# Equal-area holding field of a broad current filament

A selector film carries a field $F$ across its thickness. At a fixed $F$ the carrier density $n$ can settle at a low value $n_1$ (off) or at a high value $n_3$ (on). A filament is an on region surrounded by off material. This page derives the field at which the wall between the two stands still, and the direction in which it moves at other fields.

## Model and conventions

The coordinate $x$ lies in the plane of the film, and $n$ depends on $x$ and on time $t$:

$$\frac{\partial n}{\partial t}=D\,\frac{\partial^2 n}{\partial x^2}+f(n,F). \tag{1}$$

Here $D>0$ is the diffusion coefficient and $f$ is the net local generation rate. The premises are:

- **P1.** $F$ has the same value at every $x$ and is held constant in time.
- **P2.** In the range of $F$ considered, $f$ is a cubic in $n$ with three simple zeros $n_1<n_2<n_3$:

$$f=\kappa\,(n-n_1)(n-n_2)(n_3-n),\qquad \kappa>0. \tag{2}$$

 The coefficient $\kappa$ and the zeros may depend smoothly on $F$. Between $n_1$ and $n_2$ the rate is negative, and between $n_2$ and $n_3$ it is positive.
- **P3.** A higher field raises the net generation: $\partial f/\partial F>0$ for $n_1<n<n_3$.
- **P4.** The filament is broad. Its wall is treated as planar, with the on plateau $n_3$ at $x\to-\infty$ and the off plateau $n_1$ at $x\to+\infty$. The density falls with a nonzero slope at every finite $x$, and the slope tends to zero on both plateaus.

A wall that moves with constant shape has $n=n(\xi)$ with $\xi=x-vt$. Since the on region is on the left, $v>0$ means that it expands. Inserting $n(\xi)$ into (1) gives

$$D\,n''+v\,n'+f(n,F)=0, \tag{3}$$

where a prime on $n$ denotes $d/d\xi$. A stationary wall is the case $v=0$.

## Result

Define the signed area under the rate curve,

$$A(F)=\int_{n_1}^{n_3} f(n,F)\,dn .$$

Let $F_h$ be a field in the bistable range with $A(F_h)=0$. Then:

1. a stationary planar wall exists at $F_h$ and at no other field in the range;
2. the on region expands for $F>F_h$ and shrinks for $F<F_h$.

The name "equal area" comes from P2: at $F_h$ the negative lobe of $f$ between $n_1$ and $n_2$ has the same area as the positive lobe between $n_2$ and $n_3$.

## Derivation A: a first integral

**Step 1: speed and area.** Multiply (3) by $n'$ and integrate over all $\xi$. The three terms become

$$\int D\,n''n'\,d\xi=\frac D2\Big[n'^2\Big]_{-\infty}^{+\infty}=0,\qquad
v\int n'^2\,d\xi,\qquad
\int f\,n'\,d\xi=\int_{n_3}^{n_1}f\,dn=-A .$$

The first vanishes because the slope vanishes on both plateaus. In the third, the limits follow the density from on to off, which produces the minus sign. Therefore

$$v=\frac{A(F)}{\displaystyle\int_{-\infty}^{\infty}n'^2\,d\xi}. \tag{4}$$

The denominator is positive. It is also finite, because it is at most the largest $|n'|$ times $\int|n'|\,d\xi=n_3-n_1$. So $v$ has the sign of $A$, and a wall with $v=0$ requires $A=0$.

**Step 2: existence at zero area.** Let $A=0$ and define

$$W(n)=-\int_{n_1}^{n}f(m,F_h)\,dm .$$

By P2, $W$ rises from zero between $n_1$ and $n_2$, then falls until $W(n_3)=-A=0$. Hence $W>0$ between the plateaus, and the equation

$$\frac{dn}{dx}=-\sqrt{\frac{2W(n)}{D}} \tag{5}$$

defines a falling profile. Differentiating $\tfrac12(dn/dx)^2=W/D$ with respect to $n$ gives

$$\frac{d^2n}{dx^2}=\frac{1}{D}\frac{dW}{dn}=-\frac{f}{D},$$

which is (3) with $v=0$. The zeros of $f$ are simple, so $W$ vanishes quadratically at $n_1$ and $n_3$. The distance $\int dn/\sqrt{2W/D}$ then diverges logarithmically at each end, and the profile reaches its plateaus at $x\to\pm\infty$, as P4 demands.

**Step 3: direction.** Differentiate $A$ with respect to $F$. The limits of integration depend on $F$, but their contributions are proportional to $f(n_1,F)$ and $f(n_3,F)$, which are zero. What remains is

$$\frac{dA}{dF}=\int_{n_1}^{n_3}\frac{\partial f}{\partial F}\,dn>0$$

by P3. So $A$ has a single zero in the range, is positive above it and negative below it. With (4), a uniformly moving wall expands the on region above $F_h$ and shrinks it below. This completes the first derivation.

## Derivation B: the explicit wall and its unique speed

This route solves (3) for every $F$ in the range and reads the holding field from the speed.

**Step 1: construct the wall.** Try a slope that vanishes at both plateaus:

$$n'=-k\,(n-n_1)(n_3-n),\qquad k>0. \tag{6}$$

Differentiating once more,

$$n''=-k\,(n_1+n_3-2n)\,n'=k^2(n-n_1)(n_3-n)(n_1+n_3-2n).$$

Insert both into (3) with the cubic (2). The common factor $(n-n_1)(n_3-n)$ divides out and leaves

$$Dk^2(n_1+n_3-2n)-vk+\kappa(n-n_2)=0 .$$

This must hold for every $n$ between the plateaus. The terms linear in $n$ give $\kappa=2Dk^2$. The constant terms give $vk=Dk^2(n_1+n_3)-\kappa n_2$. Together,

$$k=\sqrt{\frac{\kappa}{2D}},\qquad v=\sqrt{\frac{D\kappa}{2}}\;(n_1+n_3-2n_2). \tag{7}$$

Integrating (6), with the origin at the midpoint of the wall, yields

$$n(\xi)=n_1+\frac{n_3-n_1}{1+\exp[k(n_3-n_1)\xi]} . \tag{8}$$

**Step 2: no second speed.** A stationary wall at some other field would be a second solution of (3) there, with a speed different from (7). To exclude it, describe any wall by its steepness $p(n)=-n'>0$. Since $n''=p\,dp/dn$, equation (3) becomes

$$\frac{dp}{dn}=\frac1D\left(v-\frac fp\right). \tag{9}$$

Write $a_1$ and $a_3$ for the positive numbers $-\partial f/\partial n$ at $n_1$ and $n_3$. Linearising (3) at the plateaus gives $p\simeq\lambda(n-n_1)$ near $n_1$ and $p\simeq\mu(n_3-n)$ near $n_3$, with

$$\lambda=\frac{v+\sqrt{v^2+4Da_1}}{2D},\qquad \mu=\frac{-v+\sqrt{v^2+4Da_3}}{2D}.$$

The rate $\lambda$ increases with $v$, and $\mu$ decreases with $v$.

Suppose that two walls exist at the same $F$ with speeds $v_a>v_b$. Then $p_a>p_b$ near $n_1$ and $p_a<p_b$ near $n_3$, so the curves cross. At the first crossing, coming from $n_1$, $p_a$ passes from above to below, which requires $dp_a/dn\le dp_b/dn$. But at a crossing $p_a=p_b$, and (9) gives

$$\frac{dp_a}{dn}-\frac{dp_b}{dn}=\frac{v_a-v_b}{D}>0 .$$

The contradiction shows that (7) is the one speed available at each field.

**Step 3: the holding condition.** By (7), the wall is stationary exactly when the middle zero lies halfway between the plateaus:

$$n_2=\frac{n_1+n_3}{2}. \tag{10}$$

To express this as an area, put $w=n_3-n_1$, $b=n_2-n_1$ and $y=n-n_1$:

$$A=\kappa\int_0^w y(y-b)(w-y)\,dy=\kappa\left(\frac{w^4}{12}-\frac{b\,w^3}{6}\right)=\frac{\kappa\,(n_3-n_1)^3}{12}\,(n_1+n_3-2n_2). \tag{11}$$

So (10) and $A=0$ are the same condition.

**Step 4: direction.** Follow each zero $n_i(F)$ by differentiating $f(n_i(F),F)=0$:

$$\frac{dn_i}{dF}=-\frac{\partial f/\partial F}{\partial f/\partial n}\bigg|_{n_i}.$$

At $n_2$ the denominator is positive and, by P3, so is the numerator: $n_2$ falls as $F$ rises. At $n_1$ and $n_3$ the denominator is negative, while the numerator is nonnegative by continuity from P3: neither zero falls. Hence $n_1+n_3-2n_2$ increases strictly with $F$. It vanishes at $F_h$, so $v>0$ above $F_h$ and $v<0$ below. This completes the second derivation.

## What each route assumes

Both routes use (1), a constant uniform field (P1), monotonic response to the field (P3) and a planar wall between complete plateaus (P4). They differ as follows.

| | Derivation A | Derivation B |
|---|---|---|
| Form of $f$ | three simple zeros with the signs in P2; the cubic form is not used | the cubic (2), used to construct the wall |
| Stationary wall | constructed from $W$ | special case of (8) |
| Moving wall | its existence with constant shape is assumed | constructed at every field in the range |
| Why no stationary wall exists elsewhere | integral identity (4) | crossing argument with (9) |
| Speed | ratio that needs the profile | closed formula (7) |

Derivation A therefore extends the stationary result to any smooth $f$ with the same sign pattern. Derivation B adds the existence and the speed of moving walls, at the price of the cubic.

## A model GeSe selector

The lateral diffusion length is set to $L=\sqrt{D\tau}=$ 5 nm. The remaining parameters below are assumed, so the numbers describe this model and not measured GeSe.

Let $N$ be a density scale, $u=(n-n_1)/N$ the scaled excess density, and $n_1$ independent of the field. Take

$$f=\frac N\tau\left[-u+g\,u^2(1-u)\right],\qquad g(F)=e^{F/F_s}. \tag{12}$$

The first term is loss with relaxation time $\tau$. The second is generation assisted by carriers already present, with saturation. The assumed values are $\tau=$ 0.1 ns, $N=$ 10¹⁹ cm$^{-3}$, $F_s=$ 0.02 V/nm and a film thickness of 20 nm. They give $D=L^2/\tau=$ 0.00250 cm$^2$/s.

**Zeros.** The bracket in (12) equals $g\,u(u-u_2)(u_3-u)$ with

$$u_{2}=\frac{1-s}{2},\qquad u_3=\frac{1+s}{2},\qquad s=\sqrt{1-\frac4g}.$$

Three distinct real zeros require $g>4$, or $F>F_s\ln4=$ 0.0277 V/nm. Because $u_3<1$ and $g$ grows with $F$, the model satisfies P3.

**Holding field.** With $u_1=0$, condition (10) reads $u_3=2u_2$. This means $s=1/3$ and $g=9/2$, so

$$F_h=F_s\ln\frac92 .$$

The value is 0.0301 V/nm, or 0.602 V across the film. The on plateau then lies $2N/3=$ 6.67 × 10¹⁸ cm$^{-3}$ above the off density.

**Wall profile.** At $F_h$ the scaled potential of derivation A is

$$\frac{u^2}{2}-\frac92\left(\frac{u^3}{3}-\frac{u^4}{4}\right)=\frac{u^2(2-3u)^2}{8}.$$

Equation (5) becomes $L\,du/dx=-u(2-3u)/2$, with the solution

$$u(x)=\frac{2/3}{1+e^{x/L}} .$$

The excess density drops from nine tenths to one tenth of its plateau over $2L\ln9=$ 22.0 nm.

**Wall speed.** In this model $\kappa=g/(\tau N^2)$, and (7) becomes

$$v=\frac L\tau\sqrt{\frac g2}\;\frac{3s-1}{2}. \tag{13}$$

The table lists the scaled area $\int_0^{u_3}[-u+g\,u^2(1-u)]\,du$ and the speed.

| $F$ (V/nm) | Scaled area | $v$ (m/s) | On region |
|---|---|---|---|
| 0.028 | −0.0191 | −23.1 | shrinks |
| 0.029 | −0.0110 | −9.30 | shrinks |
| 0.0301 | 0 | 0 | stationary |
| 0.032 | 0.0243 | 12.4 | expands |
| 0.034 | 0.0556 | 23.0 | expands |

**Stable on state, retreating wall.** The first two rows lie above $F_s\ln4$, so a uniform on state exists there. A small ripple of wavenumber $q$ on it grows at the rate $\partial f/\partial n|_{n_3}-Dq^2$, which is negative for every $q$. The uniform on state is thus linearly stable although a wall next to off material retreats. In this model the holding field of a broad filament is higher than the field at which the uniform on state disappears.

Step 4 of derivation B, the direction of motion, is illustrated by the wall speed (13), plotted against $F$ for $L=$ 5 nm, $\tau=$ 0.1 ns and $F_s=$ 0.02 V/nm. The curve starts just above $F_s\ln4$ with a retreating wall, crosses zero at $F_h$ and is positive at higher fields, where the on region expands.

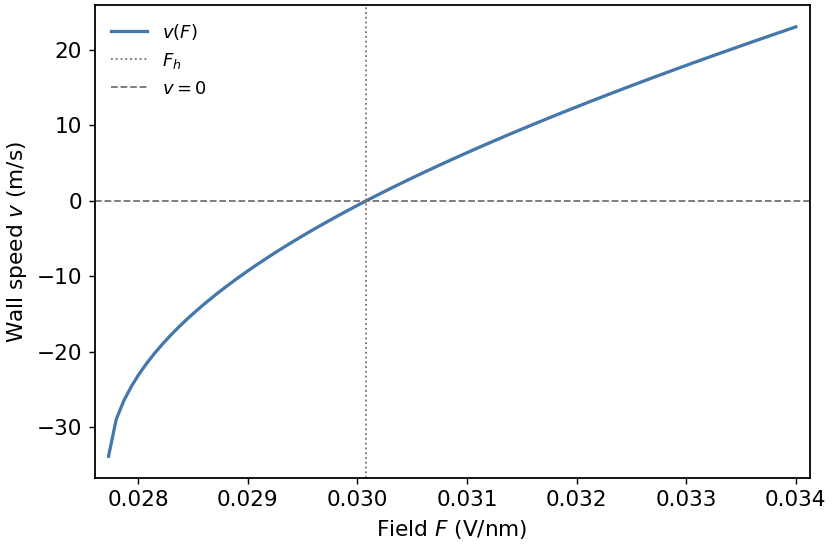

## Two exercises

**1. Speed close to the holding field.** Find $dv/dF$ at $F_h$ by both routes.

*Derivation A.* In units of $L$ and $\tau$, the speed is the scaled area divided by $\int(du/dz)^2dz$, where $z=\xi/L$. At $F_h$ the area vanishes, so the derivative of the denominator drops out. The derivative of the area with respect to $g$ is

$$\int_0^{2/3}u^2(1-u)\,du=\frac{4}{81},$$

and the denominator is

$$\int_0^{2/3}\frac{u(2-3u)}{2}\,du=\frac{2}{27}.$$

Their ratio is $2/3$.

*Derivation B.* Differentiate $\sqrt{g/2}\,(3s-1)/2$ at $g=9/2$. The factor $3s-1$ vanishes there, so the derivative of the square root drops out. With $ds/dg=2/(g^2s)=8/27$, the result is $\tfrac32\cdot\tfrac32\cdot\tfrac{8}{27}=\tfrac23$.

Since $dg/dF=g/F_s=9/(2F_s)$ at $F_h$, both routes give

$$\frac{dv}{dF}\bigg|_{F_h}=\frac{3L}{\tau F_s}.$$

To first order, a field 0.001 V/nm above $F_h$ moves the wall at 7.50 m/s.

**2. A shrinking strip.** A strip-shaped filament is 200 nm wide at $F=$ 0.029 V/nm. Treat its two walls as independent planar walls. How long does it take to narrow to 100 nm?

*Answer.* Equation (1) is unchanged by $x\to-x$, so both walls retreat at the same speed $|v|$ and the width decreases at $2|v|$. The time is the change in width divided by $2|v|$, which is 5.38 ns.